**Lecturer:** The attempt below is wrong. It treats a model In$_x$P$_{1-x}$ film in CH$_4$/H$_2$ plasma, with an assumed indium atomic fraction $x$ of 0.6. Indium covers a fraction $\theta$ of the $N$ surface sites per area, and phosphorus covers $1-\theta$. They leave with atomic fluxes $k_{\rm In}\theta$ and $k_{\rm P}(1-\theta)$. The assumed constants are 10¹⁵ cm⁻² s⁻¹ for indium and 4 × 10¹⁵ cm⁻² s⁻¹ for phosphorus, the larger one representing fast PH$_3$ loss.

### Wrong attempt

**Student:** In steady etching the surface composition stays constant, so both constituents leave equally fast:

$$k_{\rm In}\theta=k_{\rm P}(1-\theta)\quad\text{(wrong)}$$

Hence $\theta/(1-\theta)=k_{\rm P}/k_{\rm In}$, which is 4.

### The symptom

**Lecturer:** Set $k_{\rm In}=k_{\rm P}$. What do you get?

**Student:** A surface that is half indium.

**Lecturer:** With equal constants, the departing atoms have the surface's indium fraction $\theta$, while the film supplies fraction $x$. A steady surface then needs $\theta=x$, not one half.

**Student:** That is a special case. My constants differ.

**Lecturer:** Then count atoms at your coverage. Each departing atom exposes one film atom, so the film supplies indium at 9.60 × 10¹⁴ cm⁻² s⁻¹. Indium leaves at 8.00 × 10¹⁴ cm⁻² s⁻¹. Indium accumulates, so your surface is not steady.

**Student:** But my formula works for InP!

**Lecturer:** There $x=1/2$, so equal fluxes match the supply. The faulty line is "both constituents leave equally fast". It drops the bulk ratio $x/(1-x)$.

### Mended derivation

**Student:** What replaces it?

**Lecturer:** A balance for indium. With $N$ fixed, the total removal flux $J$ equals the total supply:

$$J=k_{\rm In}\theta+k_{\rm P}(1-\theta)$$

$$N\frac{d\theta}{dt}=xJ-k_{\rm In}\theta=xk_{\rm P}(1-\theta)-(1-x)k_{\rm In}\theta$$

Setting the derivative to zero gives

$$\frac{\theta}{1-\theta}=\frac{x}{1-x}\,\frac{k_{\rm P}}{k_{\rm In}},\qquad
\theta=\frac{xk_{\rm P}}{xk_{\rm P}+(1-x)k_{\rm In}}$$

The right-hand side of the balance falls linearly with $\theta$, so any initial coverage relaxes to this value.

**Student:** If $k_{\rm In}\theta=xJ$, the material leaves stoichiometrically. How can the surface be enriched?

**Lecturer:** Stoichiometry fixes the ratio of the two products of rate constant and coverage, $k_{\rm In}\theta:k_{\rm P}(1-\theta)=x:(1-x)$. The smaller constant needs the larger coverage relative to the bulk:

$$\theta-x=\frac{x(1-x)(k_{\rm P}-k_{\rm In})}{xk_{\rm P}+(1-x)k_{\rm In}}$$

This is positive for $0<x<1$ and $k_{\rm P}>k_{\rm In}$, so indium is enriched.

### Size of the error

**Student:** How far off was I?

**Lecturer:** Use the same assumed constants for both compositions:

| Model surface | Correct In/P ratio | Attempt | Correct $\theta$ | Attempt |
|---|---:|---:|---:|---:|
| In$_x$P$_{1-x}$ film | 6 | 4 | 0.857 | 0.800 |
| InP, $x=1/2$ | 4 | 4 | 0.800 | 0.800 |

For the film, your In/P ratio is too low by 33.3 %. For InP the error is zero, because the omitted factor equals 1.

The correct coverage meets your constant value only at $x=1/2$, lying below it for smaller $x$ and above it for larger $x$. The plot shows both against the film's indium fraction, with $k_{\rm In}$ and $k_{\rm P}$ held at 10¹⁵ and 4 × 10¹⁵ cm⁻² s⁻¹. The third line is the correct balance with $k_{\rm P}$ lowered to $k_{\rm In}$, where $\theta=x$; the height of the correct curve above it is the indium enrichment.

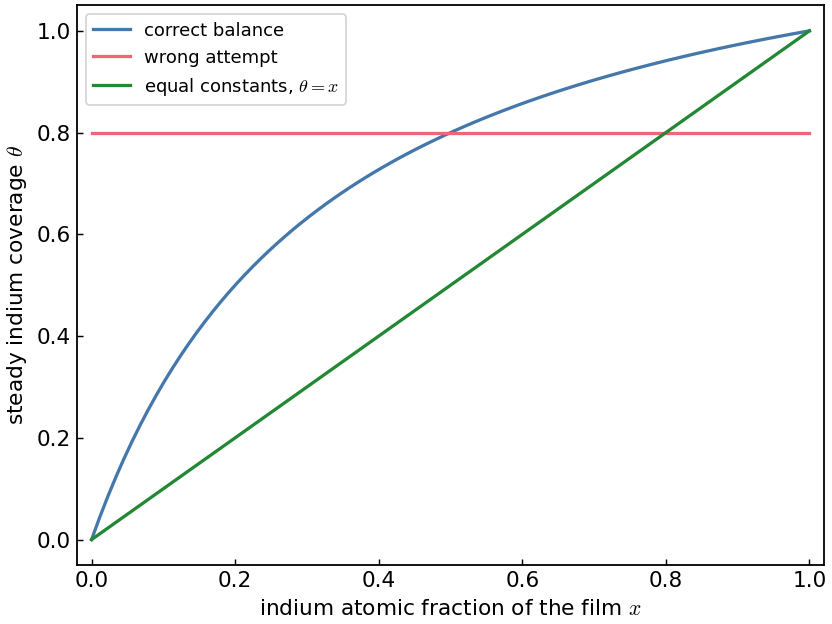

